# Quantisation phase noise of a delta-sigma fractional-N divider

## Statement and conventions

An integer divider sits between a voltage-controlled oscillator (VCO) and a phase detector. Its modulus changes every reference period $T=1/f_\mathrm{ref}$:

$$N_n=N_0+y_n,\qquad \bar N=N_0+\alpha,\qquad 0\le\alpha<1 .$$

Here $y_n$ is the integer output of an order-$m$ modulator, $m\ge1$, with constant input $\alpha$. Write $b_n=N_n-\bar N=y_n-\alpha$ for the modulus error and $\Delta x_n=x_n-x_{n-1}$ for the backward difference.

**Result.** For a unit quantiser step and white quantisation error, the output-referred phase noise before loop low-pass filtering is

$$\boxed{\;\mathcal L(f)=\frac{(2\pi)^2}{12\,f_\mathrm{ref}}\left[2\sin\frac{\pi f}{f_\mathrm{ref}}\right]^{2m-2}\;},\qquad 0<f\le \frac{f_\mathrm{ref}}{2}.$$

Conventions:

- The phase $\phi_n$ is a sequence in radians, one value per reference period, assigned to the time $nT$.
- A zero-mean stationary sequence $x_n$ with autocovariance $R_x[l]=\langle x_nx_{n+l}\rangle$ has the two-sided density
$$S_x(f)=T\sum_l R_x[l]\,e^{-i l\theta},\qquad \theta=2\pi fT,\qquad \int_{-f_\mathrm{ref}/2}^{f_\mathrm{ref}/2}S_x\,df=R_x[0].$$
- $\mathcal L(f)$ is half the one-sided phase density, hence $\mathcal L(f)=S_\phi(f)$, in rad²/Hz. Decibel values are $10\log_{10}$ of $\mathcal L$ relative to 1 rad²/Hz.
- A constant phase is absorbed into the carrier phase.

## Route 1: output frequency and transfer functions

**Modulator.** Take a rounding quantiser with error feedback. Its input is $v_n$, its output is $y_n=v_n+e_n$, and past errors are fed back so that

$$v_n=\alpha+(\Delta^m-1)e_n .$$

The operator $\Delta^m-1$ contains delayed terms alone, because the undelayed coefficient of $\Delta^m$ is 1. The feedback is therefore causal. Adding $e_n$ gives

$$y_n=\alpha+\Delta^m e_n,\qquad b_n=\Delta^m e_n .$$

**Error density.** Rounding to unit steps puts $e_n$ in an interval of length 1 centred on zero. With a uniform distribution,

$$\langle e^2\rangle=\int_{-1/2}^{1/2}e^2\,de=\frac1{12}.$$

Whiteness means $R_e[l]=0$ for $l\ne0$, so $S_e=T/12=1/(12f_\mathrm{ref})$.

**Modulus density.** One difference has the frequency response $1-e^{-i\theta}$, and

$$|1-e^{-i\theta}|^2=2-2\cos\theta=4\sin^2\frac{\theta}{2}.$$

After $m$ differences,

$$S_b(f)=\frac{1}{12f_\mathrm{ref}}\left[2\sin\frac{\theta}{2}\right]^{2m}\qquad(f>0).$$

**From frequency to phase.** Let the output follow the divider command completely: divider edges coincide with reference edges. The VCO then runs through $N_n$ cycles between $nT$ and $(n+1)T$. Its mean frequency in that interval is $N_nf_\mathrm{ref}$, which differs from the carrier frequency $\bar Nf_\mathrm{ref}$ by $b_nf_\mathrm{ref}$. Over one period the excess phase grows by

$$\phi_{n+1}-\phi_n=2\pi\,(b_nf_\mathrm{ref})\,T=2\pi b_n .$$

Take the stationary solution with its constant removed. Equating the densities of both sides,

$$|e^{i\theta}-1|^2\,S_\phi=(2\pi)^2S_b .$$

For $0<f\le f_\mathrm{ref}/2$ the factor on the left is $4\sin^2(\theta/2)\neq0$. Division removes two powers of the sine:

$$S_\phi(f)=\frac{(2\pi)^2}{12f_\mathrm{ref}}\left[2\sin\frac{\theta}{2}\right]^{2m-2}.$$

With $\theta/2=\pi f/f_\mathrm{ref}$ this is the result. The exponent is $2m-2$ because phase accumulates frequency and so undoes one of the $m$ differences.

## Route 2: edge times and autocovariance

**Modulator.** Take a cascade of $m$ accumulators that overflow at 1. Stage $i$ has input $r_{i-1,n}$, carry $c_{i,n}\in\{0,1\}$ and residue $r_{i,n}\in[0,1)$, with $r_{0,n}=\alpha$:

$$r_{i,n}=r_{i,n-1}+r_{i-1,n}-c_{i,n}\quad\Longrightarrow\quad c_{i,n}=r_{i-1,n}-\Delta r_{i,n}.$$

The carries are combined as $y_n=\sum_{i=1}^m\Delta^{i-1}c_{i,n}$. The sum telescopes:

$$y_n=\sum_{i=1}^m\left(\Delta^{i-1}r_{i-1,n}-\Delta^i r_{i,n}\right)=\alpha-\Delta^m r_{m,n}.$$

The residues of stages 1 to $m-1$ cancel identically.

**Edge times.** Now hold the VCO at the constant frequency $f_v=\bar Nf_\mathrm{ref}$ and let the divider edges move. With edge 0 at time zero, edge $n$ arrives after $\sum_{k=0}^{n-1}N_k$ VCO cycles. Its delay against the reference edge is

$$\tau_n=\frac1{f_v}\sum_{k=0}^{n-1}N_k-nT=\frac1{f_v}\sum_{k=0}^{n-1}b_k .$$

The output-referred phase is the extra VCO phase that would bring this edge back to $nT$:

$$\phi_n=2\pi f_v\tau_n=2\pi\sum_{k=0}^{n-1}b_k .$$

The mean modulus $\bar N$ has cancelled. Insert $b_k=-\Delta^m r_{m,k}$. The sum of a difference leaves its end values, and the lower one is a constant phase. Put $q=m-1$ and $u_n=r_{m,n}-\tfrac12$; the shift by $\tfrac12$ changes $\phi_n$ by at most a constant. Then

$$\phi_n=-2\pi\,\Delta^{q}u_{n-1}=-2\pi\sum_{k=0}^{q}(-1)^k\binom qk u_{n-1-k}.$$

**Autocovariance.** Let $r_{m,n}$ be uniform on $[0,1)$ and uncorrelated from one period to the next. Then $\langle u_nu_{n'}\rangle=\delta_{nn'}/12$. In $\langle\phi_n\phi_{n+l}\rangle$ the term $k$ of the first factor pairs with the term $k+l$ of the second:

$$R_\phi[l]=\frac{(2\pi)^2}{12}(-1)^l\sum_k\binom qk\binom q{k+l}
=\frac{(2\pi)^2}{12}(-1)^l\binom{2q}{q+l}.$$

The last step is Vandermonde's identity. The covariance vanishes for $|l|>q$.

**Fourier sum.** With $j=q+l$ the binomial theorem gives

$$\sum_{l=-q}^{q}(-1)^l\binom{2q}{q+l}e^{-il\theta}
=(-1)^q e^{iq\theta}\left(1-e^{-i\theta}\right)^{2q}.$$

Since $1-e^{-i\theta}=2i\,e^{-i\theta/2}\sin(\theta/2)$, the last factor equals $(-1)^q e^{-iq\theta}[2\sin(\theta/2)]^{2q}$. Signs and phases cancel, so

$$S_\phi(f)=T\,\frac{(2\pi)^2}{12}\left[2\sin\frac{\theta}{2}\right]^{2q}
=\frac{(2\pi)^2}{12f_\mathrm{ref}}\left[2\sin\frac{\pi f}{f_\mathrm{ref}}\right]^{2m-2}.$$

## Third-order modulator, radar synthesiser

Set $m=3$ and $f_\mathrm{ref}=$ 100 MHz. The result becomes

$$\mathcal L(f)=\frac{(2\pi)^2}{12f_\mathrm{ref}}\left[2\sin\frac{\pi f}{f_\mathrm{ref}}\right]^4 .$$

| Offset $f$ (MHz) | $\mathcal L$ (dB relative to 1 rad²/Hz) |
|---|---|
| 0.1 | -162.9 |
| 1 | -122.9 |
| 10 | -83.2 |
| 50 | -62.8 |

**Slope.** As $f/f_\mathrm{ref}\to0$, $2\sin(\pi f/f_\mathrm{ref})\to2\pi f/f_\mathrm{ref}$ to leading order. The density then rises as $f^{2m-2}$, which is $20(m-1)$ dB per decade, or 40 dB per decade here.

Replacing $2\sin(\pi f/f_\mathrm{ref})$ by $2\pi f/f_\mathrm{ref}$ gives the straight line in the figure, drawn with the full density for $m=3$ and $f_\mathrm{ref}=$ 100 MHz. The two merge at low offsets. Towards $f_\mathrm{ref}/2$ the full density flattens and ends 7.8 dB below the line.

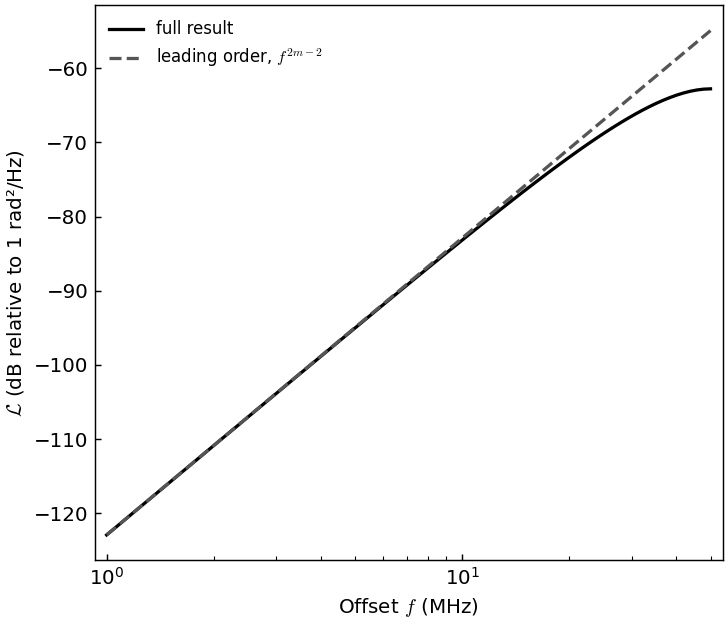

**Total phase.** The zero-lag covariance is the integral of the density over both signs of $f$:

$$\langle\phi^2\rangle=\frac{(2\pi)^2}{12}\binom{2m-2}{m-1}.$$

For $m=3$ the unfiltered root-mean-square phase is 4.44 rad, independent of $f_\mathrm{ref}$. This exceeds 1 rad, so the unfiltered $\mathcal L$ is to be read as a phase density, as defined above, and not as a ratio of sideband power to carrier power.

## What each route assumes

**Both routes**

- The divider counts exactly $N_n$ VCO cycles in period $n$, and the reference is free of jitter.
- The phase sequence is assigned to the uniform times $nT$.
- The quantisation error that remains has variance $1/12$ and is uncorrelated between periods. This is a statistical premise; a constant $\alpha$ does not by itself supply it.
- No loop filtering is applied.

**Route 1**

- The modulator is a rounding quantiser with error feedback, and its output range is wide enough that it does not saturate.
- The rounding error is uniform over one step.
- The output follows the divider command, so that divider and reference edges coincide.
- The excess phase is stationary once its constant is removed.

**Route 2**

- The modulator is a cascade of overflowing accumulators whose carries are combined without mismatch.
- The last residue is uniform on $[0,1)$. The earlier residues need no statistical premise, since they cancel.
- The VCO runs at constant frequency while the divider edges move; the phase is the correction that would realign them.